# Gumbel distribution of nucleation-limited SET voltages

## 1. Premises and conventions

I treat a model cell with the layer order Cu/Ta$_2$O$_5$/Pt. The Cu electrode supplies ions of charge $ze$ to the oxide, and metal nucleates on the Pt side. $V$ is the voltage of the Cu electrode relative to the Pt electrode, $e>0$ is the elementary charge, $k_B$ is Boltzmann's constant and $T$ the temperature. My premises are these.

1. **Ramp.** The voltage is $V=st$ with constant $s>0$, starting at $t=0$ with the cell unswitched.
2. **Sites.** The cathode has $N_s$ equivalent, independent nucleation sites. A site without a nucleus gains one in the interval $dt$ with probability $\kappa(V)\,dt$, whatever its earlier history.
3. **Switching.** The first nucleus on any site switches the cell at once. The SET voltage is the voltage at that moment.
4. **One-atom critical nucleus.** A single adatom can still dissolve again. Once a second atom has joined it, the cluster grows and does not return.
5. **Fast exchange.** Adatoms exchange with the ions in the oxide much faster than second atoms arrive and much faster than the ramp changes the voltage. The chemical potential of the ions next to the cathode stays fixed during the ramp.
6. **Voltage division.** A constant fraction $f$ of $V$ acts as cathodic overpotential, $\eta=fV$, counted positive when it favours reduction.

I want the probability $Q(V)$ that the cell is still unswitched at $V$, and from it the mode and the standard deviation of the SET voltage.

## 2. The exponential nucleation rate

I first get the rate per site from premises 4 to 6. Let $g$ be the free energy needed at $\eta=0$ to turn one ion and $z$ electrons into an adatom on a given site. An overpotential lowers this cost to $g-ze\eta$. For a site that holds zero or one adatom, the equilibrium occupation is

$$\theta=\frac{X}{1+X},\qquad X=\theta_0\,e^{ze\eta/k_BT},\qquad \theta_0=e^{-g/k_BT}.$$

I work in the dilute regime $X\ll1$, where $\theta$ is replaced by $X$. This overstates $\theta$ by the factor $1+X$, which I can evaluate at the end.

The second atom arrives by a charge-transfer step with transfer coefficient $\beta$. Its frequency at an occupied site is

$$w=w_0\,e^{\beta ze\eta/k_BT}.$$

A site nucleates when it is occupied and the second atom arrives. With fast exchange the rate is the product of the two factors:

$$\kappa=X w=\theta_0w_0\,e^{(1+\beta)zefV/k_BT}.$$

The 1 in the exponent comes from the charge transferred to form the one-atom critical nucleus, and $\beta$ comes from the attachment step. I define

$$V_0=\frac{k_BT}{(1+\beta)zef},\qquad k_0=N_s\theta_0w_0 .$$

The total nucleation rate of an unswitched cell is then

$$k(V)=N_s\kappa(V)=k_0\,e^{V/V_0}.$$

For now I use this law from $V=0$ upwards. Section 7 deals with a law that sets in at a higher voltage.

## 3. The unswitched probability

Let $q(t)$ be the probability that one given site has no nucleus at time $t$. By premise 2,

$$q(t+dt)=q(t)\,[1-\kappa\,dt],\qquad\text{so}\qquad \frac{dq}{dt}=-\kappa q .$$

The sites are independent and the cell is unswitched when all of them are empty of nuclei. Hence $Q=q^{N_s}$ and

$$\frac{dQ}{dt}=N_sq^{N_s-1}\frac{dq}{dt}=-N_s\kappa\,Q=-k\,Q .$$

With $dV=s\,dt$ I change the variable from time to voltage:

$$\frac{d\ln Q}{dV}=-\frac{k_0}{s}\,e^{V/V_0}.$$

The initial condition is $Q(0)=1$. Integration from $0$ to $V$ gives

$$\ln Q=-\frac{k_0}{s}\int_0^V e^{V'/V_0}\,dV'=-\frac{k_0V_0}{s}\left(e^{V/V_0}-1\right).$$

One dimensionless number remains, and I call it $a$:

$$\boxed{Q(V)=\exp\!\left[-a\left(e^{V/V_0}-1\right)\right],\qquad a=\frac{k_0V_0}{s}}$$

Since $Q\to0$ for $V\to\infty$, the SET voltage has a properly normalised distribution. A fast ramp means $a\ll1$, that is $s\gg k_0V_0$.

Solving $Q(V_P)=1-P$ gives the voltage by which a fraction $P$ of the ramps has switched:

$$V_P=V_0\ln\!\left[1-\frac{\ln(1-P)}{a}\right].$$

## 4. The modal SET voltage

The probability density of the SET voltage is

$$p(V)=-\frac{dQ}{dV}=\frac{k_0}{s}\,e^{V/V_0}\,Q(V),\qquad V\ge0 .$$

I differentiate its logarithm and use the equation for $d\ln Q/dV$:

$$\frac{d\ln p}{dV}=\frac1{V_0}-\frac{k_0}{s}\,e^{V/V_0},\qquad
\frac{d^2\ln p}{dV^2}=-\frac{k_0}{sV_0}\,e^{V/V_0}<0 .$$

The second derivative is negative everywhere, so a zero of the first derivative is the single maximum. It lies at $e^{V/V_0}=s/(k_0V_0)=1/a$:

$$\boxed{V^*=V_0\ln\frac{s}{k_0V_0}\qquad\text{for } s>k_0V_0}$$

This expression needs $a<1$ and no further limit. For $a\ge1$ the first derivative is nowhere positive on $V\ge0$, and the density peaks at the start of the ramp, $V=0$.

Two scalings follow at once. At fixed $k_0$ and $V_0$,

$$\frac{dV^*}{d\ln s}=V_0,$$

so each factor of ten in ramp rate moves the mode up by $V_0\ln10$. At fixed $s$, $\theta_0$ and $w_0$, multiplying the number of sites by $m$ multiplies $k_0$ by $m$. The mode then moves down by $V_0\ln m$, as long as $a$ stays below 1.

## 5. The Gumbel form

For $a<1$ I measure the voltage from the mode in units of $V_0$:

$$x=\frac{V-V^*}{V_0},\qquad a\,e^{V/V_0}=e^x .$$

The unswitched probability becomes

$$Q=e^{a}\exp(-e^{x}),\qquad x\ge\ln a .$$

I compare it with the survival function of the standard Gumbel distribution for minima,

$$G(x)=\exp(-e^{x}),\qquad -\infty<x<\infty .$$

The start of the ramp is $x=\ln a$, where $G=e^{-a}$. So $Q(x)=G(x)/G(\ln a)$: the SET voltage follows a Gumbel distribution conditioned on $V\ge0$.

I can bound the effect of the conditioning. For $x\ge\ln a$ we have $G\le e^{-a}$, hence

$$0\le Q-G=(e^{a}-1)\,G\le1-e^{-a}.$$

For $x<\ln a$ the ramp has not begun, $Q=1$ and $G>e^{-a}$, so $Q-G<1-e^{-a}$. Together,

$$|Q-G|\le1-e^{-a}\le a\qquad\text{for all }x .$$

As $a\to0$ the distribution of $x$ therefore converges uniformly to the Gumbel form. In that limit $\ln(-\ln Q)\to(V-V^*)/V_0$ at fixed $x$, a straight line in $V$ with slope $1/V_0$.

## 6. Mean and standard deviation

### The fast-ramp limit

Convergence of a distribution does not by itself give convergence of its moments, so I compute them directly. With $y=e^x$ the density of $y$ is $e^{a-y}$ on $y\ge a$, and

$$\langle x^n\rangle=e^{a}\int_a^\infty(\ln y)^n e^{-y}\,dy .$$

The function $|\ln y|^n e^{-y}$ is integrable down to $y=0$. The moments thus converge for $a\to0$ to

$$\langle x^n\rangle_0=\int_0^\infty(\ln y)^n e^{-y}\,dy .$$

These limits follow from the generating function

$$\langle e^{qx}\rangle_0=\int_0^\infty y^q e^{-y}\,dy=\Gamma(1+q),\qquad q>-1,$$

where $q$ now stands for a real parameter. The derivatives of $\ln\Gamma(1+q)$ at $q=0$ are the cumulants. The first is $-\gamma$, with Euler's constant $\gamma$; the second is $\sum_{n\ge1}n^{-2}=\pi^2/6$; the third is $-2\sum_{n\ge1}n^{-3}=-2\zeta(3)$. Returning to volts, I find for $a\to0$

$$\langle V\rangle-V^*\to-\gamma V_0,\qquad \boxed{\sigma\to\frac{\pi V_0}{\sqrt6}}$$

The limiting width contains neither $s$ nor $k_0$. A change of ramp rate or of the number of sites shifts the distribution and leaves this width unchanged. The skewness tends to

$$\frac{-2\zeta(3)}{(\pi^2/6)^{3/2}}=-\frac{12\sqrt6\,\zeta(3)}{\pi^3}.$$

It is negative, and the mean lies below the mode.

The rate law and the width share the single scale $V_0$. Dividing one by the other removes it:

$$\frac{\sigma}{dV^*/d\ln s}\to\frac{\pi}{\sqrt6}.$$

This ratio tests the model without any fitted parameter.

### The first correction at finite ramp rate

At finite $a$ the width does depend on $s$. I want the leading term of that dependence. The mean has a closed form, because the mean of a non-negative quantity is the integral of its survival function:

$$\langle V\rangle=\int_0^\infty Q\,dV=V_0e^{a}\int_a^\infty\frac{e^{-y}}{y}\,dy=V_0\,e^{a}E_1(a).$$

For the variance I write $L=\ln a$ and split each moment integral at $y=a$. Near zero $e^{-y}=1+O(y)$, so

$$\int_0^a\ln y\;e^{-y}dy=a(L-1)+O(a^2|L|),$$

$$\int_0^a(\ln y)^2e^{-y}dy=a(L^2-2L+2)+O(a^2L^2).$$

With $e^a=1+a+O(a^2)$ the first two moments are

$$\langle x\rangle=-\gamma+a(1-L-\gamma)+O(a^2|L|),$$

$$\langle x^2\rangle=\gamma^2+\frac{\pi^2}{6}+a\left(\gamma^2+\frac{\pi^2}{6}-L^2+2L-2\right)+O(a^2L^2).$$

I subtract the square of the first from the second and collect the terms in $L+\gamma$:

$$\frac{\sigma^2}{V_0^2}=\frac{\pi^2}{6}-aB+O(a^2L^2),\qquad B=(\ln a+\gamma-1)^2+1-\frac{\pi^2}{6}.$$

Taking the square root to first order, the relative reduction of $\sigma$ below its limit is $3aB/\pi^2$. It vanishes for $a\to0$, since $a(\ln a)^2\to0$. Independence of $s$ is thus a property of the fast-ramp limit, whereas the formula for the mode holds for every $a<1$.

## 7. The two ends of the voltage range

**Low voltage.** Close to $V=0$ the driving force is small, and a two-atom cluster need not be stable. Suppose the exponential law holds for $V\ge V_1$, while below $V_1$ the true rate lies between zero and the law. The integrated rate is then overestimated by at most $a(e^{V_1/V_0}-1)$. For $V\ge V_1$ the true unswitched probability $Q_t$ obeys

$$Q\le Q_t\le Q\,\exp\!\left[a\left(e^{V_1/V_0}-1\right)\right]<Q\,\exp\!\left[e^{(V_1-V^*)/V_0}\right].$$

The last step uses $a=e^{-V^*/V_0}$. The error shrinks exponentially as the mode moves above $V_1$.

**High voltage.** The dilute regime requires $X\ll1$. Since $zefV/k_BT=V/[(1+\beta)V_0]$, the value at the mode is

$$X(V^*)=\theta_0\left(\frac{s}{k_0V_0}\right)^{1/(1+\beta)}.$$

Together with $a\ll1$ this gives a window for the ramp rate:

$$k_0V_0\ll s\ll k_0V_0\,\theta_0^{-(1+\beta)}.$$

The limit $a\to0$ in Section 6 is a limit of the exponential law. For a given cell I apply its results inside this window.

## 8. Numerical illustration

I take the model Cu/Ta$_2$O$_5$/Pt cell at 300 K. All its kinetic parameters are assumed: charge number $z=$ 1, transfer coefficient $\beta=$ 0.5, voltage fraction $f=$ 0.5, number of sites $N_s=$ 100, zero-voltage occupation $\theta_0=$ 10⁻⁹ and attachment frequency $w_0=$ 100 s$^{-1}$. The results belong to this model.

The voltage scale is $V_0=k_BT/[(1+\beta)zef]=$ 34.5 mV, and the rate prefactor is $k_0=N_s\theta_0w_0=$ 1.00 × 10⁻⁵ s$^{-1}$. I compare two ramp rates. The standard deviation in the table includes the first correction from Section 6.

| Quantity | Slow ramp | Fast ramp |
|---|---|---|
| $s$ (V/s) | 1 | 100 |
| $a=k_0V_0/s$ | 3.45 × 10⁻⁷ | 3.45 × 10⁻⁹ |
| Mode $V^*$ (V) | 0.513 | 0.672 |
| Mean $\langle V\rangle$ (V) | 0.493 | 0.652 |
| $\sigma$ (mV) | 44.2 | 44.2 |
| Relative reduction of $\sigma$ | 2.45 × 10⁻⁵ | 4.15 × 10⁻⁷ |

The limiting width is $\pi V_0/\sqrt6=$ 44.2 mV. The faster ramp raises the mode by 159 mV, while the width stays within the tabulated relative reductions of its limit.

How does a faster ramp change the distribution of the SET voltage? The plot shows the density $p(V)$ for $s=$ 1 V/s and $s=$ 100 V/s, with $V_0=$ 34.5 mV and $k_0=$ 1.00 × 10⁻⁵ s$^{-1}$ held fixed. The peak moves to higher voltage with no visible change of height or shape, and both curves fall off more slowly on the low-voltage side.

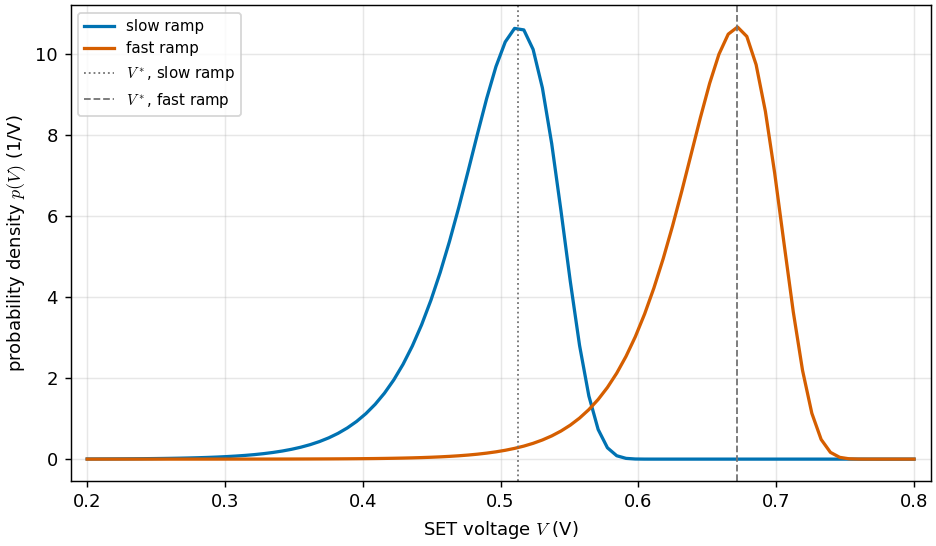

For the slow ramp, the switched fractions 0.01 and 0.99 are reached at 0.354 V and 0.566 V. The lower point lies 159 mV below the mode and the upper one 52.6 mV above it, which shows the longer tail towards low voltage.

Two checks concern the premises. If the exponential law sets in at an assumed $V_1=$ 0.2 V, the bound of Section 7 limits the relative change of $Q$ in the slow ramp to less than 1.2 × 10⁻⁴. For the fast ramp the same bound is smaller, because $V^*$ is higher. At the voltage where the fast ramp has switched the fraction 0.99, the dilute estimate gives $X=$ 0.0012, so the occupation there is overstated by this relative amount.